# Back-side autodoping in a well-mixed epitaxial reactor

**Premises and conventions.** Doped wafers stand in a chamber of gas volume $V$. Their backs, of total exposed area $A_b$, release dopant into the gas. Their fronts, of total area $A_w$, grow an epitaxial layer at the rate $v$. All problems use the following premises.

1. The gas is ideal, at uniform pressure $p$ and temperature $T$. It is well mixed: the dopant density $c_g$ has one value throughout the chamber and at the outlet. It counts dopant atoms per unit gas volume, whichever molecule carries them.
2. The feed carries no dopant. The walls and the wafer holder neither take up nor release dopant. The reactions and the dopant leave the total molar gas flow unchanged.
3. The exposed backs emit $S$ dopant atoms per unit area and time, and nothing deposits on them.
4. The net uptake at the fronts obeys $C=Kc_g$ with a dimensionless constant $K$. Here $C$ is the number of dopant atoms per unit volume of solid at the moment of incorporation. Later diffusion in the layer and diffusion across the substrate–layer interface are not part of $C$.
5. The quantities $V$, $p$, $T$, $v$, $K$, the areas and the feed rate are constant in time.

## Problem 1. The flow that removes dopant

The feed is specified as a volume flow $Q_s$ at a reference pressure $p_s$ and a reference temperature $T_s$. Find the volumetric flow $G$ at chamber conditions. Then find how an initial dopant density $c_g(0)$ decays when there is neither emission nor growth.

**Solution.** By the ideal gas law, the feed brings $p_sQ_s/(k_BT_s)$ molecules per unit time, where $k_B$ is the Boltzmann constant. The outflow removes $pG/(k_BT)$ molecules per unit time. Premise 2 makes these rates equal, so

$$G=Q_s\,\frac{p_s}{p}\,\frac{T}{T_s}. \tag{1}$$

The outflow has the composition of the chamber gas and therefore removes $Gc_g$ dopant atoms per unit time. The chamber holds $Vc_g$ of them, which gives

$$V\frac{dc_g}{dt}=-Gc_g,\qquad c_g(t)=c_g(0)\,e^{-t/\tau_r},\qquad \tau_r=\frac{V}{G}.$$

The time $\tau_r$ is the residence time of the gas. Because $c_g$ refers to unit volume at chamber conditions, the flow that multiplies it is $G$ and not $Q_s$. At fixed feed and temperature, $G$ is proportional to $1/p$.

## Problem 2. The steady background doping

(a) Set up the dopant balance with emission and growth, and find the steady value of $C$ for constant $S$.

(b) Find the fraction $\eta$ of the emitted dopant that enters the layers, and the limiting forms of $C$ for small and large $\eta$.

(c) Find the logarithmic sensitivities of $C$ to $G$, $v$ and $K$.

**Solution.** (a) The backs supply $SA_b$ atoms per unit time. The fronts add the solid volume $vA_w$ per unit time, and this volume takes up $CvA_w=KvA_wc_g$ atoms per unit time. With the outflow of Problem 1, the balance is

$$V\frac{dc_g}{dt}=SA_b-Gc_g-KvA_wc_g. \tag{2}$$

The product $KvA_w$ has the dimension of a volumetric flow, so the growing area acts as a second outlet in parallel with $G$. Setting the derivative to zero gives $c_g=SA_b/(G+KvA_w)$. Multiplication by $K$ gives the steady background doping

$$\boxed{C=\frac{KSA_b}{G+KvA_w}} \tag{3}$$

The chamber volume does not enter the steady level.

(b) In the steady state the emitted dopant divides between the layers and the exhaust in the ratio $KvA_w:G$. The captured fraction is therefore

$$\eta=\frac{KvA_w}{G+KvA_w}, \tag{4}$$

and Eq. (3) can be written in two ways:

$$C=(1-\eta)\,\frac{KSA_b}{G}=\eta\,\frac{SA_b}{vA_w}.$$

Since $0<\eta<1$, both $KSA_b/G$ and $SA_b/(vA_w)$ are upper bounds on $C$. For $KvA_w\ll G$, $\eta$ tends to zero and $C$ approaches $KSA_b/G$: dilution by the gas flow sets the level. For $KvA_w\gg G$, $\eta$ tends to one and $C$ approaches $SA_b/(vA_w)$: the emitted atoms are spread through the grown volume, and $K$ drops out.

(c) Take the logarithm of Eq. (3) and differentiate with respect to one variable, holding the others and $S$ fixed:

$$\frac{\partial\ln C}{\partial\ln G}=-(1-\eta),\qquad \frac{\partial\ln C}{\partial\ln v}=-\eta,\qquad \frac{\partial\ln C}{\partial\ln K}=1-\eta.$$

The first two sum to $-1$, in agreement with the fact that doubling both $G$ and $v$ halves Eq. (3).

## Problem 3. Approach to the steady level

Emission and growth begin together at $t=0$ in dopant-free gas. Find $C(t)$ for an arbitrary flux $S(t)$. For constant $S$, express $C$ as a function of the grown thickness $z$.

**Solution.** Multiply Eq. (2) by $K/V$ and introduce the time constant

$$\tau=\frac{V}{G+KvA_w}=(1-\eta)\,\tau_r. \tag{5}$$

The balance becomes

$$\frac{dC}{dt}+\frac{C}{\tau}=\frac{KA_b}{V}\,S(t).$$

With the integrating factor $e^{t/\tau}$ and the initial value $C(0)=0$, the solution is

$$C(t)=\frac{KA_b}{V}\int_0^t S(t')\,e^{-(t-t')/\tau}\,dt'. \tag{6}$$

For constant $S$ the integral equals $S\tau(1-e^{-t/\tau})$. The material incorporated at time $t$ lies at the height $z=vt$ above the substrate, so

$$C(z)=\frac{KSA_b}{G+KvA_w}\left(1-e^{-z/(v\tau)}\right).$$

The incorporated concentration approaches Eq. (3) over the characteristic thickness $v\tau$. The time $\tau$ is shorter than the residence time because growth removes dopant in addition to the exhaust.

## Problem 4. The flux from a wafer back

Model the wafer as a half-space $x>0$, with $x$ measured inward from the back surface. The dopant concentration $N(x,t)$ starts at the uniform value $N_0$ and diffuses with a constant coefficient $D$. The surface emits $S=hN(0,t)$, where $h$ is a constant evaporation velocity.

(a) Find $S(t)$.

(b) Let $C_0$ be the value of Eq. (3) for the initial flux $S_0=hN_0$. Bound $C(t)$ from above and below in terms of $C_0$.

**Solution.** (a) Diffusion must deliver the emitted flux to the surface, so the equations are

$$\frac{\partial N}{\partial t}=D\frac{\partial^2N}{\partial x^2},\qquad D\frac{\partial N}{\partial x}=hN\quad\text{at }x=0.$$

The combination $\psi=N-(D/h)\,\partial N/\partial x$ obeys the same diffusion equation. It vanishes at $x=0$ and starts from the value $N_0$, so it is the error-function solution

$$\psi(x,t)=N_0\operatorname{erf}\frac{x}{2\sqrt{Dt}}.$$

The definition of $\psi$ is a first-order equation for $N$. Its solution that stays bounded at large $x$ is

$$N(x,t)=\frac{h}{D}\int_0^\infty e^{-hy/D}\,\psi(x+y,t)\,dy.$$

Put $x=0$, substitute $y=2u\sqrt{Dt}$ and define $b=h\sqrt{t/D}$. An integration by parts gives

$$\frac{N(0,t)}{N_0}=2b\int_0^\infty e^{-2bu}\operatorname{erf}u\,du=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2bu}\,du\equiv F(b).$$

Completing the square in the exponent yields

$$S(t)=S_0F(b),\qquad F(b)=e^{b^2}\operatorname{erfc}b. \tag{7}$$

The last integral shows that $F(0)=1$ and that $F$ decreases as $b$ increases. Inserting $e^{-2bu}\ge1-2bu$ in it gives $F\ge1-2b/\sqrt\pi$. The fractional drop of the flux is thus at most $2b/\sqrt\pi$, and the constant flux of Problem 2 is the limit $t\ll D/h^2$.

(b) Insert Eq. (7) in Eq. (6) and use $KS_0A_b/V=C_0/\tau$:

$$C(t)=\frac{C_0}{\tau}\int_0^t F\big(b(t')\big)\,e^{-(t-t')/\tau}\,dt'. \tag{8}$$

Within the integral, $F(b(t'))$ lies between $F(b(t))$ and 1. Replacing it by each of these constants gives

$$C_0F\big(b(t)\big)\left(1-e^{-t/\tau}\right)\le C(t)\le C_0\left(1-e^{-t/\tau}\right)\le C_0. \tag{9}$$

The steady level calculated with the initial flux is therefore an upper bound for the whole run.

## Problem 5. Batch size and back sealing

A batch contains $n$ wafers, each of area $a$ per face. A cap that emits nothing covers part of each back and leaves the fraction $f$ open. The open part emits the flux of Problem 4.

(a) Find how $C_0$ depends on $n$.

(b) Find the open fraction, or alternatively the gas flow for uncapped backs, that keeps $C_0$ at or below a limit $C_{\max}$.

**Solution.** (a) The areas are $A_w=na$ and $A_b=fna$. Dividing the numerator and the denominator of Eq. (3) by $Kva$ gives

$$C_0=\frac{fS_0}{v}\,\frac{n}{n+n^*},\qquad n^*=\frac{G}{Kva}. \tag{10}$$

For $n\ll n^*$ the doping is proportional to the number of wafers. For $n\gg n^*$ it saturates at $fS_0/v$, because each added wafer brings a sink as well as a source. At $n=n^*$ the level is half the saturation value and $\eta=1/2$.

(b) Solving $C_0\le C_{\max}$ for $f$ gives

$$f\le f_{\max}=\frac{vC_{\max}}{S_0}\left(1+\frac{n^*}{n}\right). \tag{11}$$

No cap is needed if $f_{\max}\ge1$. Solving the same inequality for $G$ with $f=1$ gives

$$G\ge G_{\min}=Kna\left(\frac{S_0}{C_{\max}}-v\right). \tag{12}$$

By Eq. (9), either condition keeps $C(t)$ at or below $C_{\max}$ throughout the run.

## Problem 6. A batch of phosphorus-doped wafers at 80 Torr

A batch of 20 silicon wafers of diameter 15 cm, doped with phosphorus to $N_0=$ 1.0 × 10¹⁹ cm⁻³, has uncapped backs. Silicon is grown on the fronts at 80 Torr and 1350 K, at a rate of 10 nm/s for 600 s. The feed is $Q_s=$ 1500 cm³/s, referred to 1 atm and 273.15 K. The following parameters are assumed, so the results are those of the model system.

| Assumed parameter | Value |
|---|---|
| Gas volume $V$ | 0.05 m³ |
| Incorporation constant $K$ | 1.0 × 10⁷ |
| Evaporation velocity $h$ | 1.0 × 10⁻⁹ cm/s |
| Diffusion coefficient $D$ | 1.0 × 10⁻¹³ cm²/s |

(a) Find the flow, the captured fraction and the time constant.

(b) Find the background doping $C_0$ and check the dopant balance.

(c) Find the concentration incorporated at the end of the run.

(d) Find the sealing, or the increase in feed, that meets $C_{\max}=$ 1.0 × 10¹⁵ cm⁻³. Hold $K$, $v$ and $S_0$ fixed.

(e) Find $C_0$ for uncapped backs at 1 atm with the same $Q_s$, $T$, $K$, $v$ and $S_0$.

**Solution.** (a) Each face has the area $a=$ 177 cm², so $A_b=A_w=$ 3530 cm². Equation (1) gives $G=$ 7.04 × 10⁴ cm³/s. The growing area adds the equivalent flow $KvA_w=$ 3.53 × 10⁴ cm³/s.

By Eq. (4), the captured fraction is $\eta=$ 0.334. The residence time is 0.710 s, and Eq. (5) gives $\tau=$ 0.473 s. The characteristic thickness is $v\tau=$ 4.73 nm, in a layer of final thickness 6 µm.

(b) The initial flux is $S_0=hN_0=$ 1.00 × 10¹⁰ cm⁻² s⁻¹. The corresponding steady gas density is $c_g=$ 3.34 × 10⁸ cm⁻³, and Eq. (3) gives

**$C_0=$ 3.34 × 10¹⁵ cm⁻³.**

At this level the backs emit 3.53 × 10¹³ atoms per second. The exhaust removes 2.35 × 10¹³ per second and the layers take up 1.18 × 10¹³ per second, which together equal the emission.

In Eq. (10), $n^*=$ 39.9 and the saturation value is $S_0/v=$ 1.00 × 10¹⁶ cm⁻³. The batch is smaller than $n^*$, so the exhaust removes more phosphorus than the layers do.

(c) At the end of the run $b=$ 0.0775, and Eq. (7) gives $F=$ 0.918. The flux has dropped by 8.17 %, within the bound $2b/\sqrt\pi$, which is 8.74 %.

Numerical integration of Eq. (8) gives $C=$ 3.07 × 10¹⁵ cm⁻³. This exceeds $C_0F$, the value of Eq. (3) for the instantaneous flux, by the relative amount 3.3 × 10⁻⁵. It lies between the bounds of Eq. (9).

(d) Equation (11) gives $f_{\max}=$ 0.299, so the cap must cover at least 70.1 % of each back. Without a cap, Eq. (12) requires $G_{\min}=$ 3.18 × 10⁵ cm³/s, which is 4.52 times the present flow. By Eq. (1), the feed must rise by the same factor. This factor exceeds the required reduction $C_0/C_{\max}=$ 3.34, because the added flow enlarges one of the two terms in the denominator of Eq. (3) and leaves the other unchanged.

(e) At 1 atm, Eq. (1) lowers $G$ by the factor 9.50, to 7410 cm³/s. The captured fraction rises to 0.827, and Eq. (3) gives $C_0=$ 8.27 × 10¹⁵ cm⁻³. Growth at 80 Torr thus lowers the model's phosphorus background by the factor 2.47. This is less than the pressure ratio, since the uptake term $KvA_w$ is the same at both pressures.

Inserting Eq. (1) in Eq. (3) extends this comparison to other pressures, and the plot shows $C_0$ against $p$ for the uncapped batch at fixed $Q_s$, $T$, $K$, $v$ and $S_0$, together with the two upper bounds of Problem 2. At low pressure $C_0$ follows the dilution limit $KS_0A_b/G$, which is proportional to $p$, while at high pressure it bends toward $S_0/v=$ 1.00 × 10¹⁶ cm⁻³. The bounds cross at 159 Torr, where $G=KvA_w$ and $\eta=1/2$, so the run at 80 Torr lies on the side where the exhaust removes most of the dopant, and the run at 1 atm on the side where the layers do.

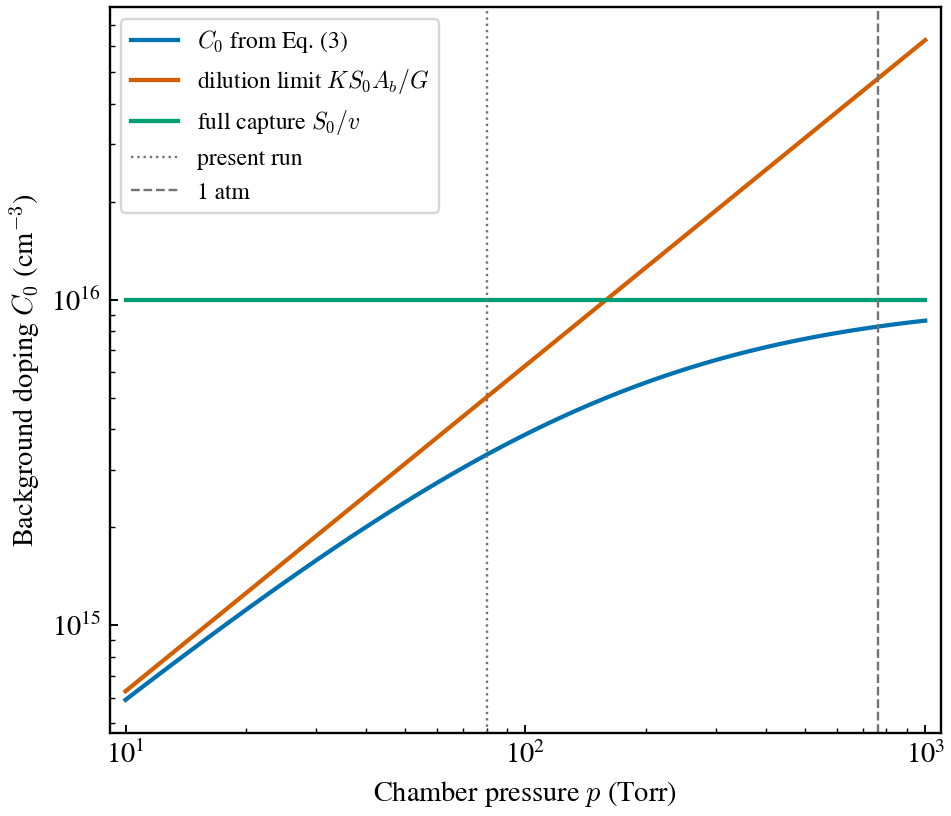

